# Channel-length scaling of noise with noisy contacts

## Problem

A series of model n-channel oxide-semiconductor thin-film transistors has width $W$ = 50 µm and channel lengths $L$ from 2 to 100 µm. The gate overdrive is $V_{ov}=V_{GS}-V_T$ = 5 V, the drain voltage is $V_{DS}$ = 0.1 V, and the noise is evaluated at $f$ = 10 Hz. The following parameters are assumed, so all results belong to the model:

- Mobility $\mu$ = 10 cm²/(V s) and gate capacitance $C_{ox}$ = 40 nF/cm².
- Hooge parameter $\alpha_H$ = 0.01: a piece of channel holding $N$ electrons has relative resistance noise $\alpha_H/(fN)$.
- Total resistance of the two ohmic contacts $R_c$ = 100 kΩ, independent of $L$.
- Total contact resistance noise at $f$, also independent of $L$: $S_c=0$ (noiseless), 0.3 Ω²/Hz (quiet) or 10 Ω²/Hz (noisy).

(a) Find the relative current noise $S_I/I^2$ as a function of $L$. (b) Locate its maximum. (c) Find its behaviour in long devices. (d) Show how to separate channel noise from contact noise.

## Solution

### (a) The noise formula

**The premises.** Both terminal voltages are fixed. The device is in the linear regime, and the channel is taken as a uniform sheet whose electron density is unaffected by the drain voltage or the contact drop. Resistance fluctuations are small, and the current follows them instantly. Those of separate channel slices and of the contacts are mutually uncorrelated. Spectral densities are one-sided and do not include thermal noise.

**The channel at rest.** With $q$ the elementary charge, the sheet density is $n=C_{ox}V_{ov}/q$ = 1.25 × 10¹² cm⁻². The resistance per length is $r=1/(q n\mu W)$ = 10 kΩ/µm, and the device resistance is $R=rL+R_c$.

**Where $A/L$ comes from.** A slice of length $\ell$ holds $nW\ell$ electrons, so its relative noise is $A/\ell$, with

$A=\dfrac{\alpha_H}{fnW}$ = 1.60 × 10⁻⁹ µm/Hz.

Series resistances add, so the absolute spectra of uncorrelated slices add. For $L/\ell$ slices,

$$S_{ch}=\frac{L}{\ell}\,(r\ell)^2\,\frac{A}{\ell}=Ar^2L .$$

The absolute noise grows with $L$, at the rate $Ar^2$ = 0.160 Ω²/(Hz µm), while the relative noise $S_{ch}/(rL)^2=A/L$ falls.

**From resistance to current.** Linearising $I=V_{DS}/R$ at fixed voltage gives $\delta I/I=-\delta R/R$. The sign drops out of the spectrum. The channel and contacts have no cross spectrum, so

$$\boxed{\frac{S_I}{I^2}=\frac{Ar^2L+S_c}{(rL+R_c)^2}}$$

The unit is (Ω²/Hz)/Ω² = Hz⁻¹.

**The contacts bring two lengths.** A channel of length $L_0=R_c/r$ has the resistance of the contacts. A channel of length $L_c=S_c/(Ar^2)$ has their resistance noise. Writing $\Phi=S_I/I^2$,

$$\Phi(L)=A\,\frac{L+L_c}{(L+L_0)^2}.$$

Here $L_0$ = 10 µm, while $L_c$ = 1.87 µm for the quiet contacts and 62.4 µm for the noisy ones.

| $L$ (µm) | $I$ (nA) | $\Phi$, noiseless (Hz⁻¹) | $\Phi$, quiet (Hz⁻¹) | $\Phi$, noisy (Hz⁻¹) |
|---|---|---|---|---|
| 2 | 833 | 2.23 × 10⁻¹¹ | 4.31 × 10⁻¹¹ | 7.17 × 10⁻¹⁰ |
| 6 | 625 | 3.76 × 10⁻¹¹ | 4.93 × 10⁻¹¹ | 4.28 × 10⁻¹⁰ |
| 20 | 333 | 3.56 × 10⁻¹¹ | 3.89 × 10⁻¹¹ | 1.47 × 10⁻¹⁰ |
| 100 | 90.9 | 1.32 × 10⁻¹¹ | 1.35 × 10⁻¹¹ | 2.15 × 10⁻¹¹ |

### (b) The maximum

**Why there can be a peak.** For $S_c=0$, $\Phi$ is the falling factor $A/L$ times the rising factor $[L/(L+L_0)]^2$, the squared share of the voltage that drops across the channel. For any $S_c$,

$$\frac{d\Phi}{dL}=A\,\frac{L_0-2L_c-L}{(L+L_0)^3}.$$

If $L_c<L_0/2$, the derivative changes from positive to negative at

$$L^*=L_0-2L_c,\qquad \Phi(L^*)=\frac{A}{4(L_0-L_c)}.$$

Noiseless contacts therefore put the maximum at $rL=R_c$, that is at 10 µm, with height 4.01 × 10⁻¹¹ Hz⁻¹. The quiet contacts move it to 6.26 µm and raise it to 4.93 × 10⁻¹¹ Hz⁻¹.

**When the peak disappears.** The condition $L_c<L_0/2$ means $S_c<ArR_c/2$ = 0.801 Ω²/Hz. The noisy contacts exceed this limit, so their $\Phi$ falls at every length.

The plot below shows $\Phi(L)$ at $f$ = 10 Hz and $R_c$ = 100 kΩ for $S_c=0$, 0.3 and 10 Ω²/Hz, continued beyond the lengths of the series, together with the relative noise $A/L$ of the channel alone. The noiseless curve peaks at $L_0$ and the quiet one at the shorter length $L^*$, while the noisy one has no maximum. In long devices all three approach $A/L$, the first two from below and the noisy one from above.

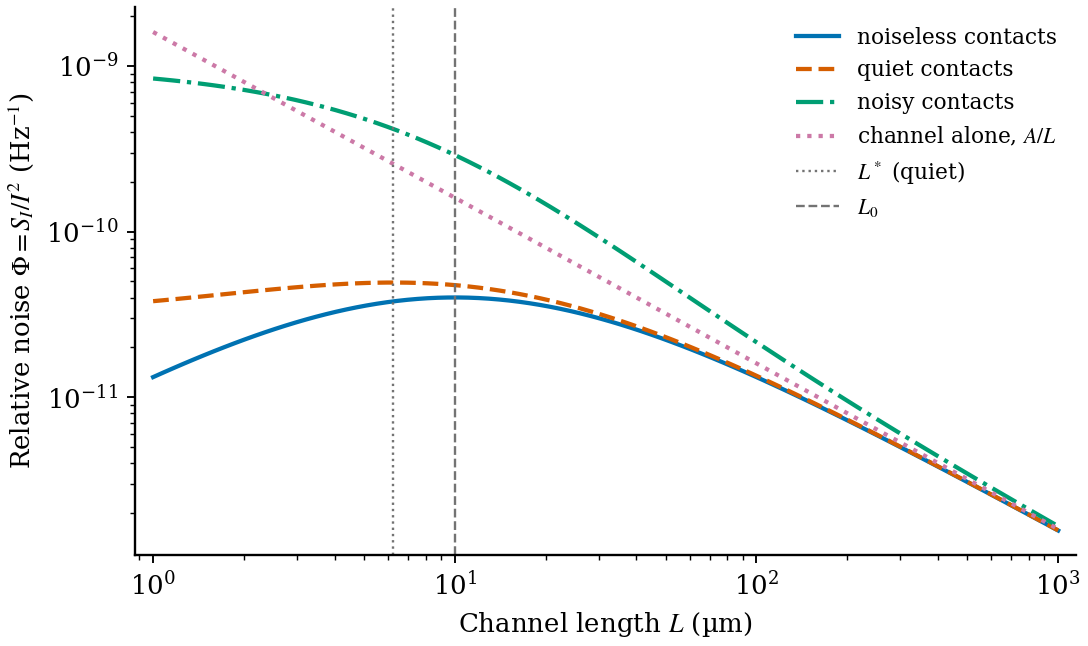

### (c) Long devices

**What "long" means.** As $L\to\infty$, $L\Phi\to A$: the noise falls as $1/L$. This limit is reached when $L$ is large against both $L_0$ and $L_c$. The slope on logarithmic axes is

$$s=\frac{d\ln\Phi}{d\ln L}=\frac{L}{L+L_c}-\frac{2L}{L+L_0}.$$

At 100 µm it is −0.818 (noiseless), −0.837 (quiet) and −1.20 (noisy).

**A fall steeper than $1/L$.** Over a common denominator,

$$s+1=\frac{L_0L_c+(2L_0-L_c)L}{(L+L_c)(L+L_0)}.$$

Thus $s<-1$ requires $L_c>2L_0$ and $L>L_0L_c/(L_c-2L_0)$. The noisy contacts satisfy both conditions beyond 14.7 µm.

### (d) Separating the sources

**The error from ignoring the contacts.** Equating $\Phi$ to $\alpha_{app}/(fnWL)$ defines an apparent Hooge parameter, with

$$\frac{\alpha_{app}}{\alpha_H}=\frac{L(L+L_c)}{(L+L_0)^2}.$$

This ratio is 0.0278 for noiseless contacts at 2 µm and 1.34 for noisy contacts at 100 µm. The error can therefore have either sign.

**Two straight lines remove it.** At fixed overdrive, $R$ plotted against $L$ has slope $r$ and intercept $R_c$. Multiplying the noise by $R^2$ gives a second line,

$$R^2\,\frac{S_I}{I^2}=Ar^2L+S_c .$$

Its intercept is $S_c$. Its slope, divided by $r^2$, is $A$, which returns $\alpha_H=AfnW$ for all three kinds of contact.